# The diagonal spin–orbit constant of a diatomic term

Spin–orbit coupling splits a term $^{2S+1}\Lambda$ of a diatomic molecule into components. We show that in first order a single constant $A$ fixes their energies, and we express $A$ through one-electron integrals of the configuration.

## Premises and conventions

The nuclei $K=1,2$ are fixed on the $z$ axis, a distance $R$ apart, so that the molecule neither rotates nor vibrates. Angular momenta are measured in units of $\hbar$, which makes all coupling constants energies. Lower-case operators refer to one electron and capitals to sums over the electrons. The derivation rests on four premises.

**1. The term.** The spin-free electronic Hamiltonian $H_0$ commutes with $L_z$, with the total spin $\mathbf S$, and with reflection of the spatial coordinates in a plane containing the axis. A term is an eigenspace of $H_0$ spanned by the $2(2S+1)$ states $|M,S,\Sigma\rangle$. Here $M=\pm\Lambda$ is the eigenvalue of $L_z$ and $\Sigma=-S,\dots,S$ that of $S_z$. We take $\Lambda\ge 1$ and $S\ge 1/2$.

**2. The interaction.** The spin–orbit operator is a sum of one-electron operators,

$$
H_{\mathrm{SO}}=\sum_i \mathbf b_i\cdot\mathbf s_i,\qquad
\mathbf b=\sum_K \xi_K(r_K)\,\mathbf l_K,\qquad
\xi_K(r)=\frac{\hbar^2}{2m_e^2c^2}\,\frac1r\frac{dV_K}{dr}. \tag{1}
$$

In it $r_K$ is the distance of the electron from nucleus $K$, $\mathbf l_K$ is its orbital angular momentum about that nucleus, and $V_K$ is an effective central potential energy. We take $V_K$ to increase with $r$, so that $\xi_K>0$.

**3. The order.** $H_{\mathrm{SO}}$ is treated by first-order degenerate perturbation theory: the energy shifts are the eigenvalues of its matrix within the term.

**4. The configuration.** The term belongs to a single configuration of orthonormal orbitals $\phi=f(r_1,r_2)\,e^{i\lambda\varphi}$, where $\varphi$ is the azimuth about the axis. Shells with $|\lambda|=0,1,2$ are called $\sigma,\pi,\delta$. The orbitals $\pm\lambda$ of a shell share the same function $f$ for both spin directions.

## Reduction to the axial component

With $b_\pm=b_x\pm ib_y$ and $s_\pm=s_x\pm is_y$,

$$
\mathbf b\cdot\mathbf s=b_zs_z+\tfrac12\,(b_+s_-+b_-s_+). \tag{2}
$$

The axis passes through both nuclei. A rotation about it therefore leaves each $r_K$ unchanged and transforms each $\mathbf l_K$ as a vector, which gives

$$
[l_z,b_z]=0,\qquad [l_z,b_\pm]=\pm b_\pm .
$$

The last two products in Eq. (2) thus change $M$ by $\pm1$. Two states of the term differ in $M$ by $0$ or $\pm2\Lambda$, an even number, so these products have no matrix elements within the term. The first product conserves both $M$ and $\Sigma$. The matrix of $H_{\mathrm{SO}}$ is consequently diagonal in the basis $|M,S,\Sigma\rangle$, and its diagonal elements are the first-order shifts.

A displacement of the origin along the axis does not alter $l_z=-i\,\partial/\partial\varphi$. Hence $l_{Kz}=l_z$ for both nuclei, and within the term $H_{\mathrm{SO}}$ may be replaced by

$$
H_z=\sum_i \xi(\mathbf r_i)\,l_{zi}\,s_{zi},\qquad
\xi(\mathbf r)=\xi_1(r_1)+\xi_2(r_2). \tag{3}
$$

## The pattern of levels

The spatial factors $\xi(\mathbf r_i)\,l_{zi}$ commute with $\mathbf S$, and each $\mathbf s_i$ is a vector under spin rotations. So $H_z$ is the zero component of a tensor of rank one in spin space. By the Wigner–Eckart theorem, its diagonal elements at fixed $M$ and $S$ are a constant times the Clebsch–Gordan coefficient

$$
\langle S\,\Sigma;1\,0\,|\,S\,\Sigma\rangle=\frac{\Sigma}{\sqrt{S(S+1)}} .
$$

The shift is therefore proportional to $\Sigma$.

Next apply the reflection $\varphi\to-\varphi$ to the spatial coordinates of all electrons, leaving the spins alone. It carries the state with $M=\Lambda$ into the state with $M=-\Lambda$ and the same $\Sigma$. It leaves $\xi$ unchanged and reverses every $l_{zi}$, so it reverses the sign of $H_z$. The shift is thus odd in $M$, and since $M$ takes the two values $\pm\Lambda$, it can be written as $AM\Sigma$. This equation defines the diagonal spin–orbit constant $A$.

The states $(\Lambda,\Sigma)$ and $(-\Lambda,-\Sigma)$ have equal shifts and form one component of the term. We label the component by $\Omega=\Lambda+\Sigma$, the total axial angular momentum of its member with $M=+\Lambda$. Then

$$
E_\Omega=A\Lambda\Sigma,\qquad E_{\Omega+1}-E_\Omega=A\Lambda . \tag{4}
$$

For $A\neq0$ the term splits into $2S+1$ equally spaced, doubly degenerate components. Their mean shift vanishes because the values of $\Sigma$ sum to zero. The term is called *regular* if $A>0$, when the energy rises with $\Omega$, and *inverted* if $A<0$.

## The constant from the configuration

By Eq. (4), one state with $\Sigma\ne0$ suffices to determine $A$. We choose $M=\Lambda$ and $\Sigma=S$.

The operator $\xi l_zs_z$ conserves $\lambda$ and the spin projection $m=\pm\tfrac12$, so it is diagonal among the spin orbitals of one shell. Its elements between different shells change the configuration and do not enter under premise 4. A $\sigma$ orbital is annihilated by $l_z$ and contributes nothing. For a spin orbital $k$ with $\lambda_k\ne0$ the diagonal element is $a_k\lambda_km_k$, where

$$
a_k=\int|\phi_k|^2\,\xi(\mathbf r)\,d^3r>0 . \tag{5}
$$

The density $|\phi_k|^2$ is the same for $\pm\lambda$, so each shell has one constant: $a_\pi$, $a_\delta$, and so on. Within the configuration Eq. (3) becomes

$$
H_z=\sum_i a_i\,l_{zi}\,s_{zi},
$$

with $a_i$ the constant of the shell that electron $i$ occupies. By the Slater–Condon rule for one-electron operators, its expectation value in a determinant $D$ is a sum over the occupied spin orbitals:

$$
\langle D|H_z|D\rangle=\sum_{k\ \mathrm{occupied}}a_k\lambda_km_k . \tag{6}
$$

A doubly occupied orbital contributes $a\lambda(\tfrac12-\tfrac12)=0$. Closed shells therefore drop out, and so do paired electrons in an open shell.

Now let $D$ have $n$ singly occupied orbitals, all with spin up. The raising operator $S_+$ annihilates $D$, because each spin-down electron would be moved into a spin orbital that is already filled. Hence $D$ has $S=\Sigma=n/2$. If no other determinant of the configuration has the same $M=\Lambda$ and $\Sigma$, then $D$ is itself the state $|\Lambda,S,S\rangle$. Equating Eq. (6) to $A\Lambda S$ gives

$$
\boxed{A=\frac{1}{2\Lambda S}\sum_{k\ \mathrm{unpaired}}a_k\lambda_k} \tag{7}
$$

under premises 1–4, for a term whose state $|\Lambda,S,S\rangle$ is such a determinant.

## Application to open shells

In the table a subscript gives $\lambda$, an arrow gives the spin, and $\pi_{+1}^2$ is a doubly occupied orbital. In each row the required $\Sigma=S$ forces the unpaired spins up, and the required $M=\Lambda$ then fixes the orbitals. The determinant is therefore unique, and Eq. (7) applies.

| Configuration | Term | Open-shell occupation | $\Lambda S$ | $\langle H_z\rangle$ | $A$ |
|---|---|---|---|---|---|
| $\pi^1$ | $^2\Pi$ | $\pi_{+1}^{\uparrow}$ | $1/2$ | $a_\pi/2$ | $a_\pi$ |
| $\pi^3$ | $^2\Pi$ | $\pi_{+1}^2\,\pi_{-1}^{\uparrow}$ | $1/2$ | $-a_\pi/2$ | $-a_\pi$ |
| $\sigma\pi$ | $^3\Pi$ | $\sigma^{\uparrow}\,\pi_{+1}^{\uparrow}$ | $1$ | $a_\pi/2$ | $a_\pi/2$ |
| $\pi^3\sigma$ | $^3\Pi$ | $\pi_{+1}^2\,\pi_{-1}^{\uparrow}\,\sigma^{\uparrow}$ | $1$ | $-a_\pi/2$ | $-a_\pi/2$ |
| $\pi\delta$ | $^3\Phi$ | $\pi_{+1}^{\uparrow}\,\delta_{+2}^{\uparrow}$ | 3 | $a_\pi/2+a_\delta$ | $(a_\pi+2a_\delta)/6$ |

In $\pi^3$ the pair supplies two units of axial angular momentum, so the unpaired electron must have $\lambda=-1$ to give $M=+1$. This reverses the sign of $A$, and the two terms containing $\pi^3$ are inverted. Adding a $\sigma$ electron with parallel spin doubles $S$ without changing $\langle H_z\rangle$, which halves $A$. In the $^3\Phi$ term the components $\Omega=2,3,4$ lie $A\Lambda=(a_\pi+2a_\delta)/2$ apart.

## The orbital constant from atomic constants

Write the $\pi_{+1}$ orbital as a linear combination of atomic orbitals (LCAO), with real coefficients and one normalised $2p$ function on each nucleus:

$$
\phi=c_1\chi_1+c_2\chi_2,\qquad \chi_K=(x+iy)\,g_K(r_K),\qquad
c_1^2+c_2^2+2c_1c_2S_{12}=1 .
$$

The radial factors $g_K$ are real and positive, and $S_{12}=\langle\chi_1|\chi_2\rangle$ is the overlap. Equation (5) becomes

$$
a_\pi=\sum_{J,K,N}c_Jc_N\,\langle\chi_J|\xi_K|\chi_N\rangle .
$$

As a fifth premise we adopt the *one-centre approximation*, which keeps the integrals with $J=K=N$ and sets the others to zero. Those kept are the atomic spin–orbit constants $\zeta_K=\langle\chi_K|\xi_K|\chi_K\rangle$, so

$$
a_\pi=c_1^2\,\zeta_1+c_2^2\,\zeta_2 . \tag{8}
$$

For identical atoms $g_1=g_2$ and $\zeta_1=\zeta_2=\zeta_{2p}$. Inversion through the midpoint reverses $x+iy$ and exchanges $r_1$ with $r_2$, so it sends $\chi_1\to-\chi_2$ and $\chi_2\to-\chi_1$. The even orbital $\pi_g$ is therefore proportional to $\chi_1-\chi_2$. Normalisation and Eq. (8) give

$$
c_1^2=c_2^2=\frac{1}{2(1-S_{12})},\qquad
a_{\pi_g}=\frac{\zeta_{2p}}{1-S_{12}} . \tag{9}
$$

## Illustration: a model of the $X\,{}^2\Pi_g$ term of $\mathrm{O_2^+}$

We assume for the fifteen electrons the configuration

$$
1\sigma_g^2\,1\sigma_u^2\,2\sigma_g^2\,2\sigma_u^2\,3\sigma_g^2\,1\pi_u^4\,1\pi_g^1 .
$$

The closed shells drop out, and the first row of the table gives $A=a_{\pi_g}$. To obtain $\zeta_{2p}$ and $S_{12}$, we model each centre by the Coulomb potential energy $V=-Ze^2/(4\pi\varepsilon_0r)$ with an effective charge number $Z$, and use its normalised $2p$ orbital,

$$
\chi_K=\sqrt{\frac{\kappa^5}{2\pi}}\,(x+iy)\,e^{-\kappa r_K},\qquad \kappa=\frac{Z}{2a_0}.
$$

**Atomic constant.** Let $a_0$ be the Bohr radius, $E_h$ the hartree and $\alpha$ the fine-structure constant. With $\hbar/(m_ec)=\alpha a_0$ and $e^2/(4\pi\varepsilon_0)=E_ha_0$, Eq. (1) gives $\xi_K=\tfrac12\alpha^2ZE_h\,(a_0/r_K)^3$. The radial average is

$$
\langle r^{-3}\rangle=\frac{\int_0^\infty r\,e^{-2\kappa r}\,dr}{\int_0^\infty r^4e^{-2\kappa r}\,dr}=\frac{\kappa^3}{3},
$$

and therefore

$$
\zeta_{2p}=\frac{\alpha^2Z^4}{48}\,E_h . \tag{10}
$$

**Overlap.** In the spheroidal coordinates $\mu=(r_1+r_2)/R$ and $\nu=(r_1-r_2)/R$,

$$
x^2+y^2=\left(\frac R2\right)^2(\mu^2-1)(1-\nu^2),\qquad
d^3r=\left(\frac R2\right)^3(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi .
$$

Put $\rho=\kappa R$. Integration over $\varphi$, and over $\nu$ from $-1$ to $1$, leaves

$$
S_{12}=\left(\frac\rho2\right)^5\int_1^\infty(\mu^2-1)\left(\frac43\mu^2-\frac4{15}\right)e^{-\rho\mu}\,d\mu .
$$

The substitution $\mu=1+t$ turns the polynomial into $\tfrac{32}{15}t+\tfrac{32}{5}t^2+\tfrac{16}{3}t^3+\tfrac43t^4$. Integrating term by term with $\int_0^\infty t^je^{-\rho t}\,dt=j!/\rho^{j+1}$ gives

$$
S_{12}=e^{-\rho}\left(1+\rho+\frac25\rho^2+\frac1{15}\rho^3\right). \tag{11}
$$

**Numbers.** We assume the model parameters $Z$ = 5 and $R$ = 110 pm. Equation (10) gives $\zeta_{2p}/hc$ = 152.2 cm$^{-1}$. With $\rho$ = 5.20, Eq. (11) gives $S_{12}$ = 0.146, so each atom enters Eq. (8) with the weight $c_K^2$ = 0.585. The two weights add up to more than one because the overlap term in the normalisation of $\pi_g$ is negative. By Eq. (9), $A$ exceeds $\zeta_{2p}$ by the factor 1.17, and the constant of the model is

$A$ = 22.1 meV, or $A/hc$ = 178.2 cm$^{-1}$.

The model term is regular. By Eq. (4) with $\Lambda=1$ and $\Sigma=\pm\tfrac12$, its $^2\Pi_{1/2,g}$ component lies 89.1 cm$^{-1}$ below the unperturbed term and its $^2\Pi_{3/2,g}$ component lies the same distance above it, so that their separation is $A$.

By Eq. (9), this separation depends on the internuclear distance only through the overlap $S_{12}$ of Eq. (11). The figure shows $A/hc$ against $R$ in the one-centre approximation at fixed $Z$ = 5, with the assumed distance of 110 pm marked. At large $R$ the overlap vanishes and the curve approaches the atomic value $\zeta_{2p}/hc$ = 152.2 cm$^{-1}$; at shorter distances the growing overlap increases the weight of each atom in $\pi_g$, and $A$ rises above $\zeta_{2p}$.

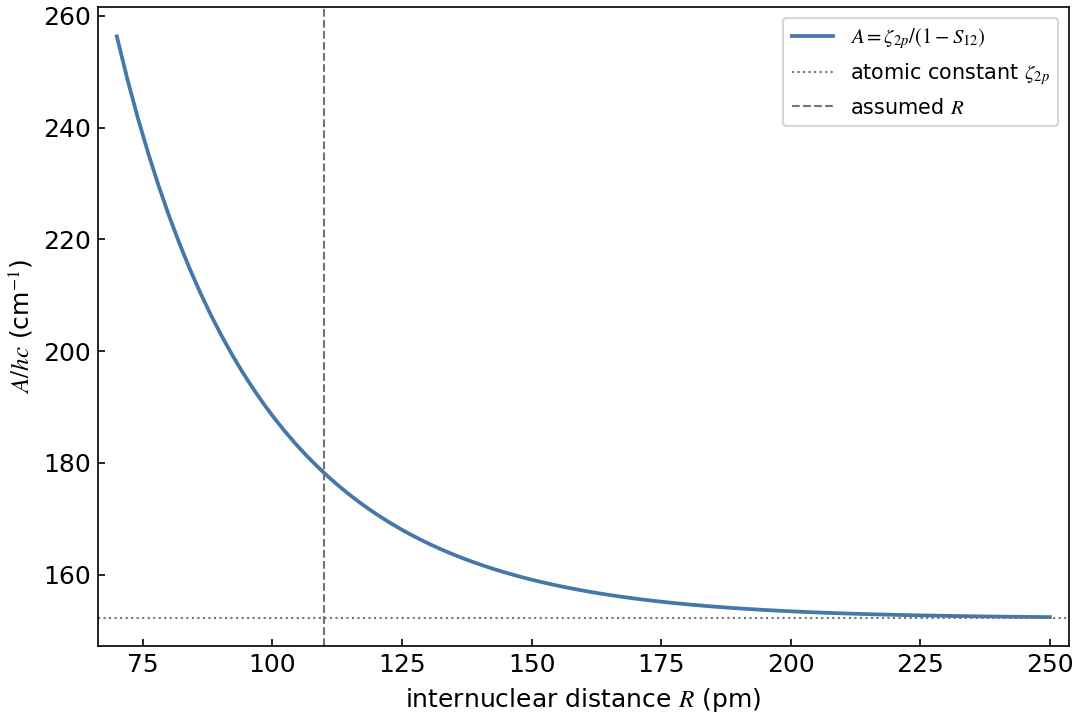

